STRUCTURE-FACTOR CORRECTION TO THE POTENTIAL ENERGY: INFERENCE FROM DATA FOR A DIAMOND-STRUCTURE CRYSTAL

Conventions

Hartree atomic units are used in formulas. A cubic simulation cell of side L and volume Ω = L³ holds N electrons; G runs over its reciprocal vectors and R over its translations. With ρ(k) = Σᵢ exp(−ik·rᵢ),

S(k) = [⟨ρ(k)ρ(−k)⟩ − ⟨ρ(k)⟩⟨ρ(−k)⟩]/N.

V is the electron–electron energy without the Hartree energy of the mean density. Σ′ omits G = 0, and ∫ stands for ∫d³k/(2π)³ over all k.

Result

If S(k) = αk² + … at small k, with α independent of direction, the leading correction to be added to the cell's V/N is

ΔV/N = 2πα/Ω.

For α = 1/(2ω_p), the electron-gas value, with ω_p² = 4πN/Ω, this becomes ω_p/(4N) = √3 r_s^(−3/2)/(4N), where 4πr_s³/3 = Ω/N.

Problem

A model crystal has the diamond structure, with 8 atoms per cubic cell, an assumed lattice constant a = 3.6 Å and an assumed 4 explicit electrons per atom. The simulation cell has L = 3a, so N = 864. The following values of S at k_j = 2πj/L along a cube axis were made for this exercise and rounded to four decimals.

j | k_j (bohr⁻¹) | S(k_j)
1 | 0.3079 | 0.0349
2 | 0.6157 | 0.1328
3 | 0.9236 | 0.2794

The errors are independent, with zero mean and standard deviation σ = 0.0004. Along this axis the model is S = αk² + βk⁴. Find α, β and ΔV/N, with their errors.

Answer

Put x_j = k_j², S_j = S(k_j), A = Σx_j², B = Σx_j³, C = Σx_j⁴, D = AC − B², P = Σx_jS_j and Q = Σx_j²S_j. Least squares gives

α = (CP − BQ)/D, σ_α = σ√(C/D),
β = (AQ − BP)/D, σ_β = σ√(A/D).

The data yield

α = 0.3692 ± 0.0018 bohr²,
β = -0.0488 ± 0.0023 bohr⁴,
ΔV/N = 7.42 ± 0.04 meV per electron.

The electron-gas formula at the same density would give 8.90 meV, which exceeds the fitted correction by more than its standard error.

Proof of the correction

The periodic Coulomb energy, less its Hartree part, is

V_N/N = (2π/Ω) Σ′ [S(G) − 1]/G² + v_M/2.

Here v_M is the potential at a unit point charge due to its periodic images and the neutralising background:

v_M = lim(η→0⁺) 4π[(1/Ω) Σ′ exp(−ηG²)/G² − ∫ exp(−ηk²)/k²].

For the infinite crystal, V_∞/N = 2π∫[S(k) − 1]/k². Take S(G) in the cell equal to its infinite-crystal value, and set g(k) = S(k)/k² with g(0) = α. On subtraction the terms without S cancel:

ΔV/N = (V_∞ − V_N)/N = lim(η→0⁺) 2π[∫ exp(−ηk²)g(k) − (1/Ω) Σ′ exp(−ηG²)g(G)].

By Poisson summation, the sum over all G, divided by Ω, equals the integral plus Σ_{R≠0} ĝ_η(R), where ĝ_η(R) = ∫ exp(−ηk²)g(k)exp(ik·R). Hence

ΔV/N = 2πα/Ω − 2π lim(η→0⁺) Σ_{R≠0} ĝ_η(R).

Assume |ĝ_η(R)| ≤ c|R|^(−p) with p > 3, uniformly for small η. The last term is then at most of order L^(−p), which vanishes relative to 1/Ω = L⁻³ as L grows. The omitted G = 0 element therefore gives the leading correction.

Proof of the fit and its errors

Setting the derivatives of Σ(S_j − αx_j − βx_j²)² to zero gives

Aα + Bβ = P, Bα + Cβ = Q,

whose solution is stated above. It is linear in the data: α = Σw_jS_j with w_j = (Cx_j − Bx_j²)/D. For independent errors,

σ_α² = σ²Σw_j² = σ²(AC² − B²C)/D² = σ²C/D.

The same steps give σ_β² = σ²A/D and cov(α, β) = −σ²B/D. Since ΔV/N is proportional to α at fixed Ω, its standard error is 2πσ_α/Ω.

Rounding moves each S_j by at most r = 0.00005, and hence α by at most rΣ|w_j| = 0.0003 bohr², which is less than σ_α.

An error in a also carries through. At fixed S_j, α scales as a² and Ω as a³, so ΔV/N scales as 1/a: a small relative error δ in a changes ΔV/N by the relative amount −δ to first order.

Checks on the model

Because x_j is proportional to j², the model requires 15S₁ − 6S₂ + S₃ = 0. The data give 0.0061, within the standard deviation σ√(15² + 6² + 1²) = 0.0065.

Dropping β from the fit would give P/A = α + βB/A, by the first normal equation. The shift βB/A = -0.0375 bohr² is larger in magnitude than σ_α, so the quartic term is needed to infer α from these three points to its stated error.

The values of S/k² fall as k² grows, and the two-term fit follows them back to its intercept α at k = 0, whereas the fit without β stays at P/A = 0.3317 bohr², below that intercept. Plotted is S/k² against k² along the cube axis, for a = 3.6 Å and L = 3a.

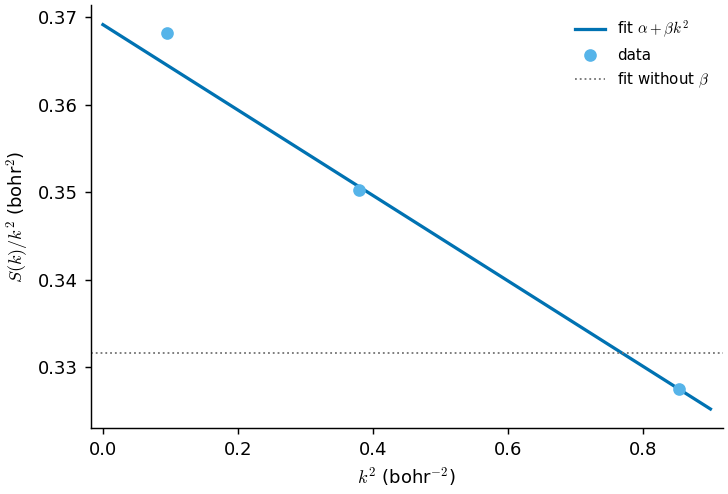

